\section*{Radiation-limited heating of a thin membrane by a Gaussian beam}

\subsection*{Problem}

A free-standing membrane of thickness $d=1\,\mu\mathrm{m}$ lies in vacuum, in black surroundings at $T_0=300\,\mathrm{K}$. A stationary beam of electrons with energy $E_0=100\,\mathrm{keV}$ and current $I_b=1\,\mu\mathrm{A}$ crosses it at normal incidence. The current density is proportional to $\exp(-r^2/w^2)$, where $r$ is the distance from the beam axis and $w=10\,\mu\mathrm{m}$.

The membrane is a model of a silicon carbide membrane, with three assumed parameters: an in-plane thermal conductivity $k=100\,\mathrm{W\,m^{-1}\,K^{-1}}$, a hemispherical emissivity $\varepsilon=0.1$ for each face, and a mean deposited energy per electron and unit thickness $S=1\,\mathrm{eV/nm}$ at this beam energy. All numerical results belong to this model. The premises are as follows.
\begin{itemize}
\item The state is steady, conduction obeys Fourier's law, and the temperature $T$ is uniform through the thickness.
\item Both faces are grey, and $k$ and $\varepsilon$ do not depend on temperature.
\item Each electron leaves the energy $Sd$ as heat at the place where it crosses, and the beam keeps its width inside the membrane.
\item In parts (a) to (d) the membrane is unbounded, with $T\to T_0$ far from the beam.
\end{itemize}

\begin{enumerate}
\item[(a)] Find the absorbed power $P$ and the cooling length $L$ for a small temperature rise.
\item[(b)] Derive and evaluate the peak temperature rise for $w\ll L$.
\item[(c)] Find the radius within which half of $P$ is radiated.
\item[(d)] Bound the error in the peak rise that comes from linearising the radiation law.
\item[(e)] Let a circular frame, centred on the beam, hold the membrane at $T_0$ at the radius $R$. Find the peak rise and the share of $P$ that reaches the frame for $R=25\,\mathrm{mm}$ and for $R=1\,\mathrm{mm}$.
\end{enumerate}

\subsection*{Solution (a): power and cooling length}

\paragraph{Absorbed power is not beam power.}
With $q_e$ the elementary charge, $I_b/q_e$ electrons cross per unit time, and each leaves $Sd=1\,\mathrm{keV}$. Hence
\begin{equation}
P=I_b\,\frac{Sd}{q_e}=1\,\mu\mathrm{A}\times 1\,\mathrm{kV}=1\,\mathrm{mW}.
\label{eq:power}
\end{equation}
This is 1\,\% of the beam power $I_bE_0/q_e=100\,\mathrm{mW}$. The beam energy enters the heat problem through the value of $S$.

\paragraph{Which width is meant.}
The heat input per unit area, normalised so that its integral over the plane is $P$, is
\begin{equation}
p(r)=\frac{P}{\pi w^2}\exp\!\left(-\frac{r^2}{w^2}\right).
\label{eq:source}
\end{equation}
Thus $w$ is the radius at which the input has fallen to $1/e$ of its peak. The standard deviation along one axis is $w/\sqrt2$, and the full width at half maximum is $2w\sqrt{\ln2}=16.7\,\mu\mathrm{m}$.

\paragraph{Where the factor 8 comes from.}
By Fourier's law the heat current per unit length of a cut through the membrane is $-kd\,\nabla T$, with $\nabla$ the gradient in the plane. By the Stefan--Boltzmann law a face emits $\varepsilon\sigma T^4$ per unit area, where $\sigma=56.7\,\mathrm{nW\,m^{-2}\,K^{-4}}$, and by Kirchhoff's law it absorbs $\varepsilon\sigma T_0^4$. The energy balance of an element with two faces is
\begin{equation}
kd\,\nabla^2T-2\varepsilon\sigma\,(T^4-T_0^4)+p=0 .
\label{eq:balance}
\end{equation}
Put $T=T_0+\Theta$ and expand the fourth power:
\begin{equation}
2\varepsilon\sigma\,(T^4-T_0^4)=h\,[\Theta+N(\Theta)],\qquad
N(\Theta)=\frac{3\Theta^2}{2T_0}+\frac{\Theta^3}{T_0^2}+\frac{\Theta^4}{4T_0^3},
\label{eq:expand}
\end{equation}
with $h=8\varepsilon\sigma T_0^3$. The 8 is the product of 2 from the faces and 4 from the derivative of $T^4$. For a small rise we drop $N$ and write $\theta$ for the solution of the resulting linear equation,
\begin{equation}
-\nabla^2\theta+\frac{\theta}{L^2}=\frac{p}{kd},\qquad
L=\sqrt{\frac{kd}{h}}=\sqrt{\frac{kd}{8\varepsilon\sigma T_0^3}} .
\label{eq:linear}
\end{equation}

\paragraph{Why $L$ is a length.}
The sheet conductance $kd$ is a power per kelvin, and $h$ is a power per kelvin and per area, so their ratio is an area. With the data,
\begin{align}
h&=8\times 0.1\times 56.7\,\mathrm{nW\,m^{-2}\,K^{-4}}\times(300\,\mathrm{K})^3
=1.22\,\mathrm{W\,m^{-2}\,K^{-1}},\\
L&=\left(\frac{0.100\,\mathrm{mW\,K^{-1}}}{1.225\,\mathrm{W\,m^{-2}\,K^{-1}}}\right)^{1/2}
=9.04\,\mathrm{mm}.
\end{align}

\subsection*{Solution (b): the peak rise}

\paragraph{The solution is a sum of Gaussians.}
Define the plane Fourier transform by $\tilde f(\kappa)=\int f\,e^{-i\vec\kappa\cdot\vec r}\,d^2r$. The normalised Gaussian $e^{-r^2/b^2}/(\pi b^2)$ has the transform $e^{-\kappa^2b^2/4}$, and $-\nabla^2$ becomes $\kappa^2$. Equations \eqref{eq:source} and \eqref{eq:linear} then give
\begin{equation}
\tilde\theta(\kappa)=\frac{P}{kd}\,\frac{e^{-\kappa^2w^2/4}}{\kappa^2+L^{-2}}
=\frac{PL^2}{kd}\int_0^\infty e^{-s}\,e^{-\kappa^2(w^2+4L^2s)/4}\,ds .
\label{eq:transform}
\end{equation}
The second form uses $1/(1+\kappa^2L^2)=\int_0^\infty e^{-s(1+\kappa^2L^2)}\,ds$. Its integrand is the transform of a Gaussian with $b^2=w^2+4L^2s$, so it can be inverted under the integral sign. Introduce
\begin{equation}
A=\frac{P}{4\pi kd},\qquad a=\frac{w^2}{4L^2},\qquad x=\frac rL ,
\end{equation}
and substitute $t=s+a$, so that $b^2=4L^2t$. The result is
\begin{equation}
\theta(r)=A\,e^{a}\int_a^\infty\exp\!\left(-t-\frac{x^2}{4t}\right)\frac{dt}{t}.
\label{eq:profile}
\end{equation}
The integrand is positive and decreases with $x$, so the peak lies on the axis. For any ratio $w/L$ it is
\begin{equation}
\theta(0)=A\,e^{a}E_1(a),\qquad E_1(a)=\int_a^\infty\frac{e^{-t}}{t}\,dt .
\label{eq:peak}
\end{equation}

\paragraph{Where Euler's constant comes from.}
Euler's constant has the integral representation $\gamma=-\int_0^\infty e^{-t}\ln t\,dt=0.5772$. Integration by parts gives $E_1(a)=-e^{-a}\ln a+\int_a^\infty e^{-t}\ln t\,dt$. Write the last integral as the one from $0$ to $\infty$ minus the one from $0$ to $a$, and use $e^{-a}=1-\int_0^a e^{-t}\,dt$:
\begin{equation}
E_1(a)=\Lambda+\int_0^a e^{-t}\ln\frac at\,dt,\qquad \Lambda=-\ln a-\gamma .
\end{equation}
The remaining integral is positive and smaller than $\int_0^a\ln(a/t)\,dt=a$. For $\Lambda>0$ it follows that
\begin{equation}
A\Lambda<\theta(0)<A\,e^{a}(\Lambda+a).
\label{eq:bracket}
\end{equation}
The difference of the two bounds tends to zero with $a$. For $w\ll L$ the peak rise is therefore
\begin{equation}
\boxed{\;\theta(0)\simeq\frac{P}{4\pi kd}\left[\ln\frac{4L^2}{w^2}-\gamma\right].\;}
\label{eq:result}
\end{equation}

\paragraph{The numbers.}
The temperature scale is
\begin{equation}
A=\frac{1\,\mathrm{mW}}{4\pi\times 0.100\,\mathrm{mW\,K^{-1}}}=0.7958\,\mathrm{K}.
\end{equation}
With $2L/w=1807$ the bracket is $\Lambda=14.999-0.577=14.422$, and
\begin{equation}
\theta(0)\simeq 0.7958\,\mathrm{K}\times 14.422=11.48\,\mathrm{K}.
\end{equation}
By \eqref{eq:bracket}, the logarithmic form falls short of \eqref{eq:peak} by no more than about $3.8\,\mu\mathrm{K}$.

\paragraph{The thickness cancels from the prefactor.}
Inserting \eqref{eq:power} gives $A=I_bS/(4\pi q_ek)$: a thicker membrane absorbs more and conducts more in the same proportion. At fixed $I_b$, $S$, $k$ and $\varepsilon$, doubling $d$ doubles $L^2$ and raises the peak \eqref{eq:result} by $A\ln2=0.552\,\mathrm{K}$. Doubling $\varepsilon$ lowers it by the same amount, and halving $w$ raises it by $A\ln4=1.10\,\mathrm{K}$. Although the dependence on $\varepsilon$ is logarithmic, radiation cannot be dropped: as $\varepsilon\to0$, both $L$ and the peak rise of the unbounded membrane diverge.

\subsection*{Solution (c): where the heat leaves}

\paragraph{All of the power is radiated, little of it from the spot.}
The total radiated power is $h\int\theta\,d^2r=h\tilde\theta(0)$, which equals $P$ by \eqref{eq:transform}. The disc $r<w$ radiates less than $\pi w^2h\,\theta(0)$, which is 4.4 parts per million of $P$. The rest of the heat deposited in that disc is conducted outwards before it is radiated.

\paragraph{From outside, the beam looks like a point.}
Let $I_n$ and $K_n$ denote the modified Bessel functions. With its lower limit moved to zero, the integral in \eqref{eq:profile} is twice the function $K_0(x)$. In the added piece, $0<t<a$, use $e^{-t}<1$ and substitute $u=x^2/(4t)$, which runs from $r^2/w^2$ to infinity. This gives
\begin{equation}
0<2Ae^{a}K_0(x)-\theta(r)<Ae^{a}E_1(r^2/w^2).
\label{eq:tail}
\end{equation}
Since $E_1(z)<e^{-z}/z$, the difference dies away at least as fast as the beam profile. For $w\ll r$ and $w\ll L$ we thus have the point-source field
\begin{equation}
\theta(r)\simeq\frac{P}{2\pi kd}\,K_0\!\left(\frac rL\right).
\label{eq:point}
\end{equation}
For small $x$, $K_0(x)\simeq\ln(2/x)-\gamma$. Cutting this logarithm off at $r=w$ would give $A[\ln(4L^2/w^2)-2\gamma]$, which is lower than \eqref{eq:result} by $\gamma A=0.459\,\mathrm{K}$. The cut-off radius that reproduces the peak is $we^{-\gamma/2}=7.49\,\mu\mathrm{m}$.

\paragraph{The cooling length sets the radiating area.}
Integrate $h\theta$ over a disc, using \eqref{eq:point}, $(xK_1)'=-xK_0$ and $xK_1\to1$ as $x\to0$. Because $hL^2=kd$, the share of $P$ radiated inside the radius $xL$ is
\begin{equation}
f(x)=\int_0^x yK_0(y)\,dy=1-xK_1(x).
\end{equation}
The disc of radius $L$ radiates 39.8\,\% of the power. The root of $f(x)=1/2$ is $x=1.257$, so half of the power is radiated within $r=11.4\,\mathrm{mm}$.

\subsection*{Solution (d): how small a small rise must be}

\paragraph{The linear solution is an upper bound.}
At the peak, the dropped term $N(\theta)$ is 5.9\,\% of the retained term $\theta$. The effect on the temperature follows from comparing $\Theta$, the solution of \eqref{eq:balance}, with $\theta$.

First, $\Theta\ge0$. Otherwise $\Theta$, which vanishes at infinity, would have a negative minimum. There $\nabla^2T\ge0$, the membrane would gain heat by radiation, and $p>0$, so the three terms of \eqref{eq:balance} could not sum to zero. Next, subtracting the two equations shows that $\delta=\theta-\Theta$ obeys
\begin{equation}
-\nabla^2\delta+\frac{\delta}{L^2}=\frac{hN(\Theta)}{kd}.
\end{equation}
This is \eqref{eq:linear} with the non-negative source $hN(\Theta)$ in place of $p$. The response to a point source of unit power is $K_0(r/L)/(2\pi kd)$ by \eqref{eq:point}, and it is positive. Superposition therefore gives $\delta\ge0$, that is $\Theta\le\theta$, and on the axis
\begin{equation}
\delta(0)=\int_0^\infty xK_0(x)\,N\bigl(\Theta(Lx)\bigr)\,dx .
\end{equation}

\paragraph{The error is bounded through $A$, not through the peak.}
The function $N$ increases for positive argument, and \eqref{eq:tail} gives $\Theta\le\theta<BK_0(x)$ with $B=2Ae^a$. Hence
\begin{equation}
0\le\delta(0)<\frac{3B^2}{2T_0}M_3+\frac{B^3}{T_0^2}M_4+\frac{B^4}{4T_0^3}M_5,\qquad
M_n=\int_0^\infty xK_0(x)^n\,dx .
\label{eq:nonlinear}
\end{equation}
Numerical integration gives $M_3=0.586$, $M_4=1.05$ and $M_5=2.50$. With $B=1.59\,\mathrm{K}$ the bound is $7.5\,\mathrm{mK}$, or 0.065\,\% of the peak rise. This is less than a fiftieth of the local relative error at the peak, because the weight $xK_0(x)$ vanishes at the axis, where the membrane is hottest. As $w\to0$ at fixed power, the peak grows without limit while the bound \eqref{eq:nonlinear} stays finite.

\subsection*{Solution (e): how large a large membrane must be}

\paragraph{A frame subtracts a homogeneous solution.}
Return to the linear equation \eqref{eq:linear} and put $\rho=R/L$. Its radially symmetric source-free solution that is regular on the axis is $I_0(x)$. The rise that vanishes at the frame is therefore
\begin{equation}
\theta_R(r)=\theta(r)-\theta(R)\,\frac{I_0(x)}{I_0(\rho)} .
\end{equation}
For $w\ll R$ and $w\ll L$, equations \eqref{eq:result} and \eqref{eq:point} and $I_0(0)=1$ give
\begin{equation}
\theta_R(0)\simeq A\left[\ln\frac{4L^2}{w^2}-\gamma\right]-\frac{P}{2\pi kd}\,\frac{K_0(\rho)}{I_0(\rho)} .
\label{eq:frame}
\end{equation}
Under the same conditions the power conducted into the frame is
\begin{equation}
P_R=-2\pi R\,kd\,\theta_R'(R)\simeq P\rho\left[K_1(\rho)+\frac{K_0(\rho)I_1(\rho)}{I_0(\rho)}\right]=\frac{P}{I_0(\rho)},
\label{eq:share}
\end{equation}
where the last step uses the Wronskian relation $I_0K_1+I_1K_0=1/\rho$. Radiation removes more than half of the power when $I_0(\rho)>2$, that is for $R>1.81\,L=16.3\,\mathrm{mm}$.

\paragraph{The large window.}
For $R=25\,\mathrm{mm}$ we have $\rho=2.77$. The frame takes 24.7\,\% of the power, yet it lowers the peak by just $18\,\mathrm{mK}$, to $11.46\,\mathrm{K}$. Equation \eqref{eq:result} thus gives the peak of this window to better than one per cent although more than a fifth of the heat leaves by conduction.

\paragraph{The small window, and the sign of $\gamma$.}
For $\rho\ll1$, $K_0(\rho)/I_0(\rho)\simeq\ln(2/\rho)-\gamma$. The cooling length then cancels from \eqref{eq:frame}, and Euler's constant changes sign:
\begin{equation}
\theta_R(0)\simeq A\left[\ln\frac{R^2}{w^2}+\gamma\right],\qquad w\ll R\ll L .
\label{eq:conduction}
\end{equation}
For $R=1\,\mathrm{mm}$ we have $\rho=0.111$, and by \eqref{eq:share} the frame takes 99.7\,\% of the power. Equation \eqref{eq:frame} gives a peak rise of $7.784\,\mathrm{K}$, and the conduction limit \eqref{eq:conduction}, which contains no emissivity, gives $7.789\,\mathrm{K}$. The radiation-limited formula \eqref{eq:result} would overestimate the peak rise of this window by 47\,\%.

The peak rise first grows logarithmically with the frame radius, along the conduction limit \eqref{eq:conduction}, and then levels off at the radiation-limited value \eqref{eq:result} of $11.48\,\mathrm{K}$. The figure shows \eqref{eq:frame} and these two limits against $R$, with $P=1\,\mathrm{mW}$, $w=10\,\mu\mathrm{m}$ and $L=9.04\,\mathrm{mm}$ held fixed. The limits cross at $R=2e^{-\gamma}L=10.1\,\mathrm{mm}$, where both overestimate the peak by $0.42\,\mathrm{K}$.

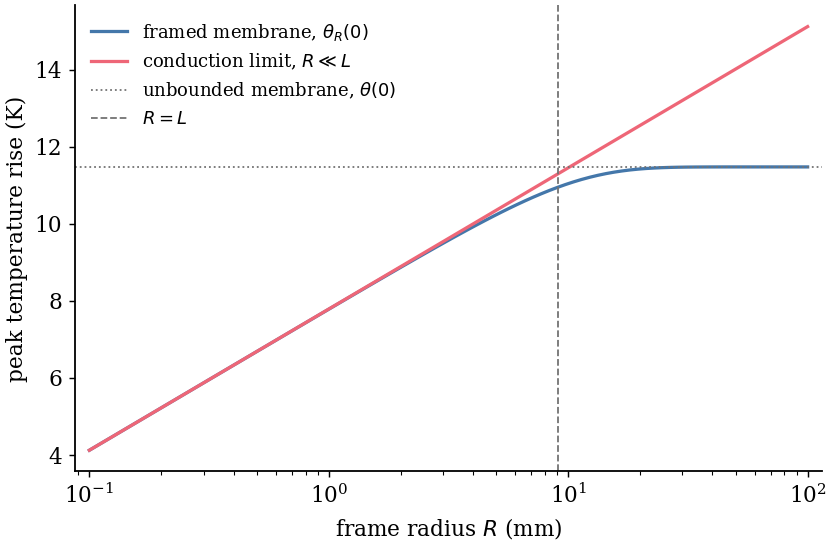

